Stannane in a collector chamber: pump or wall?

LECTURER: Take a model chamber in which atomic hydrogen turns tin on a collector into stannane, SnH₄. The gas is either pumped away or decomposes on tin-covered wall and leaves its tin there. The data are:

  gas and wall temperature  T = 350 K
  mass of one SnH₄ molecule  m = 122.7 amu
  tin-covered wall area  A = 2 m²
  pumping speed for SnH₄  S = 0.05 m³/s
  decomposition probability per hit on tin  g = 10⁻⁵ (assumed)
  SnH₄ formation rate  G = 10¹⁸ molecules per second

S is the volume of chamber gas removed per second, measured at T. Find (a) the fraction f of the SnH₄ that is carried away, (b) the rate at which tin atoms return to the wall, and (c) the value of g at which half of the SnH₄ would be lost.

STUDENT: What may I assume about the gas?

LECTURER: A steady state, and one SnH₄ density n throughout the chamber, right up to the wall. The velocities are Maxwellian at T. Since g is small, we neglect the distortion that decomposition causes in the gas next to the wall. The pump and the tin-covered area are the two ways out.

STUDENT: Then the wall is hit at the rate nuA, with u the thermal speed.

LECTURER: That would have every molecule flying straight at the wall. Half of them move away from it. For the other half, at angle θ to the normal, the speed towards the wall is the speed times cos θ. Directions are isotropic, so the average of cos θ over the hemisphere is

  ∫ cos θ sin θ dθ from 0 to π/2 = 1/2.

The hits per area and time are therefore n · (1/2) · u · (1/2) = nu/4.

STUDENT: And u is the root-mean-square speed?

LECTURER: No. The flux averages the first power of the speed, so u is the mean speed:

  u = √(8kT/(πm)), with k the Boltzmann constant.

The root-mean-square speed √(3kT/m) would overstate the hit rate by the factor √(3π/8) = 1.09. With m in kilograms, kT/m has the unit J/kg = m²/s², and

  u = 246 m/s.

Now balance formation against both losses.

STUDENT: The pump removes nS per second and the wall removes g · nuA/4. So

  G = nS + gnuA/4.

The fraction carried away is nS/G, and n cancels:

  f = S/(S + guA/4) = 1/(1 + (guA/4)/S).

But you never gave me the chamber volume. A bigger chamber holds the molecules longer, so the wall should get more of them.

LECTURER: Follow one molecule in a volume V. Its chance per second of being pumped is S/V, and its chance per second of decomposing is (guA/4)/V. A larger V slows both by the same factor. Their ratio, and hence f, stays the same at fixed S and A.

STUDENT: I still distrust it. Without decomposition, a molecule would hit tin

  N = (uA/4)/S = 2460

times on average before it left. Surely the wall wins with that many attempts?

LECTURER: Each attempt succeeds with probability g. What counts is the product

  gN = 0.0246.

STUDENT: Then that is the fraction lost.

LECTURER: It is the number decomposed divided by the number pumped away. The fraction lost has all molecules in its denominator:

  1 − f = gN/(1 + gN).

Put in the numbers.

STUDENT: For (a), the wall acts like a second pump of speed

  guA/4 = 0.00123 m³/s.

Hence

  f = 0.05 m³/s / (0.05 m³/s + 0.00123 m³/s) = 0.9760.

So 97.6 % is carried away.

For (b), each decomposed molecule leaves one tin atom:

  (1 − f)G = 0.0240 × 10¹⁸ s⁻¹ = 2.40 × 10¹⁶ tin atoms per second.

But the atomic hydrogen can etch that tin again. Haven't I counted it twice?

LECTURER: G counts every molecule formed, including those made from returned tin. So f is the chance of escape per formation, and your rate is the gross return, before any new etching is subtracted.

STUDENT: For (c), half is lost when the two removal rates are equal, so gN = 1:

  g = S/(uA/4) = 4.07 × 10⁻⁴.

The units cancel, as they must for a probability. My "fraction lost = gN" would have claimed total loss at this point.

LECTURER: And the balance gives one half. In this model the assumed g lies below that value by the factor 40.7, which is why the pump wins despite the many hits.

The plot below shows the fraction lost, 1 − f, and your first guess gN against g, with T = 350 K, A = 2 m² and S = 0.05 m³/s held fixed. The two agree at small g, but towards the marked half-loss value they separate: 1 − f levels off towards 1, while gN grows past it.

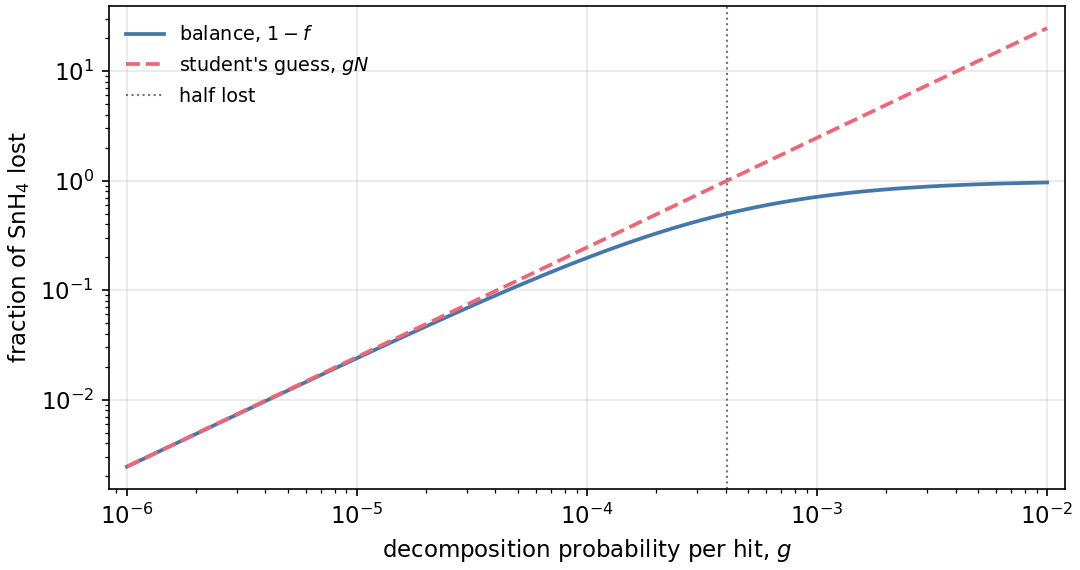

